# EPV diagrams and the two-electron sum rule

For two electrons, the seven linked fourth-order diagrams with a quadruple intermediate state contain nothing but exclusion-principle-violating (EPV) terms. Yet their sum is not zero:

$$
E_{\rm Q}^{\rm linked}=-E_2\,\langle\Psi_1|\Psi_1\rangle .
$$

Two electrons on a donor pair, with one orbital per donor, show this in closed form.

## Conventions

The Fermi vacuum $|0\rangle$ is the closed-shell Hartree–Fock determinant, and orbitals are real. The Hamiltonian is $H=E_{\rm HF}+H_0+W$, where $H_0$ is the normal-ordered Fock operator and $W$ the normal-ordered two-electron interaction. Hence $H_0|0\rangle=0$ and $\langle 0|W|0\rangle=0$. The resolvent $R$ is $-1/H_0$ on excited determinants and zero on $|0\rangle$. With $\Psi_1=RW|0\rangle$, Rayleigh–Schrödinger theory gives

$$
E_2=\langle 0|WRW|0\rangle,\qquad
E_4=\langle 0|WRWRWRW|0\rangle-E_2\langle\Psi_1|\Psi_1\rangle .
$$

Diagrams are antisymmetrized (Hugenholtz) diagrams. A term is EPV if two particle lines or two hole lines present at the same time carry the same spin-orbital label.

## The model

Take a model donor pair in a doped semiconductor, with hopping $-t$ between the donors and repulsion $U$ between two electrons on the same donor. The assumed parameters are $t=$ 10 meV and $U=$ 20 meV.

The orbitals are $g=(\phi_1+\phi_2)/\sqrt2$, occupied by both spins, and $u=(\phi_1-\phi_2)/\sqrt2$, empty. Each spin has density $1/2$ on each donor, so the mean field is $U/2$ on both. The orbital energies are therefore $\varepsilon_g=-t+U/2$ and $\varepsilon_u=t+U/2$.

Parity forbids mixing of $|0\rangle$ with single excitations. The double excitation $|D\rangle$ remains, and in the basis $(|0\rangle,|D\rangle)$

$$
H=\begin{pmatrix}2\varepsilon_g-U/2&U/2\\ U/2&2\varepsilon_u-U/2\end{pmatrix}.
$$

Define $K=U/2$ and $\Delta=2(\varepsilon_u-\varepsilon_g)$, which is four times $t$. The diagonal elements differ by exactly $\Delta$, so $\langle D|W|D\rangle=0$. The lower root gives the correlation energy

$$
E_{\rm c}=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+K^2}
=-\frac{K^2}{\Delta}+\frac{K^4}{\Delta^3}-\dots
$$

Since $W$ is linear in $K$ here, the powers of $K$ are the perturbation orders:

$$
E_2=-\frac{K^2}{\Delta},\qquad \langle\Psi_1|\Psi_1\rangle=\frac{K^2}{\Delta^2},\qquad
E_4=\frac{K^4}{\Delta^3}=-E_2\langle\Psi_1|\Psi_1\rangle .
$$

## Counting the quadruple diagrams

Number the vertices 1 to 4 in the order in which they act. Vertices 1 and 2 each create two particle lines and two hole lines; vertices 3 and 4 remove them. Let vertex 3 take $p$ particle lines and $h$ hole lines from vertex 1, and the other $2-p$ and $2-h$ from vertex 2. Vertex 4 takes the rest.

With $p,h\in\{0,1,2\}$ there are nine diagrams. In $(0,0)$ and $(2,2)$ vertex 3 joins a single partner, so these two are unlinked. **The other seven are linked.**

In the model, the part of $W$ that creates two pairs is $KP^\dagger$, with

$$
P^\dagger=u_\uparrow^\dagger u_\downarrow^\dagger g_\downarrow g_\uparrow .
$$

The nine diagrams are the Wick expansion of $\langle 0|PPP^\dagger P^\dagger|0\rangle$, multiplied by $K^4$ and the three denominator factors $-1/\Delta$, $-1/(2\Delta)$, $-1/\Delta$. Each of the four labels $u_\uparrow,u_\downarrow,g_\uparrow,g_\downarrow$ occurs on two lines, so every term is EPV.

For each label, vertex 3 takes the line from vertex 1 or from vertex 2. Switching this choice exchanges two fermion contractions and reverses the sign. Diagram $(p,h)$ contains $\binom2p\binom2h$ such contractions, and $(0,0)$ has a positive sign because $P$ and $P^\dagger$ are even products. Thus

$$
v(p,h)=-(-1)^{p+h}\binom2p\binom2h\frac{K^4}{2\Delta^3}.
$$

| $(p,h)$ | Type | Value of each diagram | Model value of each / meV |
|---|---|---|---|
| $(0,0),(2,2)$ | unlinked | $-K^4/(2\Delta^3)$ | −0.0781 |
| $(2,0),(0,2)$ | linked | $-K^4/(2\Delta^3)$ | −0.0781 |
| $(1,1)$ | linked | $-2(K^4/\Delta^3)$ | −0.312 |
| $(0,1),(2,1)$ | linked | $+K^4/\Delta^3$ | 0.156 |
| $(1,0),(1,2)$ | linked | $+K^4/\Delta^3$ | 0.156 |

The linked values add up to $(-1-2+2+2)K^4/\Delta^3=K^4/\Delta^3$. The unlinked values add up to $-K^4/\Delta^3$. All nine cancel, as $P^\dagger P^\dagger=0$ requires.

The seven linked quadruple diagrams thus supply the whole of $E_4$ in this model. By the linked-diagram theorem, the remaining linked fourth-order diagrams sum to zero.

## Numbers

| Quantity | Model value |
|---|---|
| $E_2$ | −2.50 meV |
| $\langle\Psi_1\vert\Psi_1\rangle$ | 0.0625 |
| $-E_2\langle\Psi_1\vert\Psi_1\rangle$ | 0.156 meV |
| $E_2+E_4$ | −2.344 meV |
| $E_{\rm c}$ from the root | −2.361 meV |

For these parameters, adding $E_4$ brings the energy closer to $E_{\rm c}$ than $E_2$ alone.

Compared with $E_{\rm c}$ from the root, $E_2$ alone lies too low and $E_2+E_4$ too high, as the plot against $U$ at fixed $t=$ 10 meV shows. All three curves merge at small $U$, and both approximations move away from the root as $U$ grows.

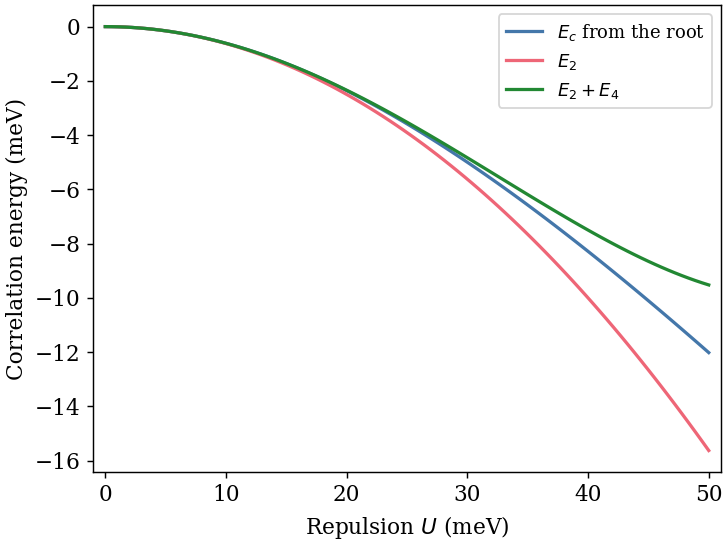

## Comparison with the general statement

Now take any two-electron closed-shell system in any finite orbital basis, with nonzero gaps. The argument has two steps.

**1. All nine diagrams cancel.** Vertices 1 and 2 each create a hole in both occupied spin orbitals. Two hole lines labelled $g_\uparrow$ therefore run from vertices 1 and 2 to vertices 3 and 4. Exchanging their upper ends reverses the sign of a contraction. It changes no matrix element and no denominator, because the labels present in each interval stay the same. The contractions cancel in pairs, and a pair may join a linked term to an unlinked one.

**2. The unlinked diagrams factorize.** Let $A$ and $B$ be double excitations with energies $\Delta_A,\Delta_B>0$ and couplings $V_A=\langle A|W|0\rangle$. Vertex 1 creates $A$ and vertex 2 creates $B$. Vertex 3 removes either one, so the unlinked sum is

$$
-\sum_{A,B}\frac{V_A^2V_B^2}{\Delta_A(\Delta_A+\Delta_B)}
\left(\frac1{\Delta_B}+\frac1{\Delta_A}\right)
=-\sum_{A,B}\frac{V_A^2V_B^2}{\Delta_A^2\Delta_B}
=E_2\langle\Psi_1|\Psi_1\rangle .
$$

The linked sum is the negative of this, which is the sum rule. The model is the case of one double excitation, $V_A=K$ and $\Delta_A=\Delta$.

## Why labels run unrestricted

For more electrons, the exchange in step 1 applies to every quadruple term in which lines from vertices 1 and 2 share a label. If both lines end at the same vertex, its antisymmetrized matrix element vanishes. The EPV terms of linked and unlinked diagrams together therefore sum to zero and may be added to the restricted sum. Once they are added, the unlinked part is the full $E_2\langle\Psi_1|\Psi_1\rangle$, and the second term of $E_4$ removes it. The linked diagrams remain, with unrestricted labels. **Deleting their EPV terms alone would break the balance.**

Two non-interacting copies of the donor pair show this. A genuine quadruple excitation now exists, with both pairs excited. It can be reached in two orders and left in two orders:

$$
\langle 0|WRWRWRW|0\rangle=-4\left(\frac{K^4}{\Delta(2\Delta)\Delta}\right)=-2\left(\frac{K^4}{\Delta^3}\right).
$$

Both $E_2$ and $\langle\Psi_1|\Psi_1\rangle$ double, so the second term of $E_4$ is four times $K^4/\Delta^3$. The total is twice $K^4/\Delta^3$, the value of one pair. No interaction vertex links the copies, so this energy comes from the linked EPV terms within each pair.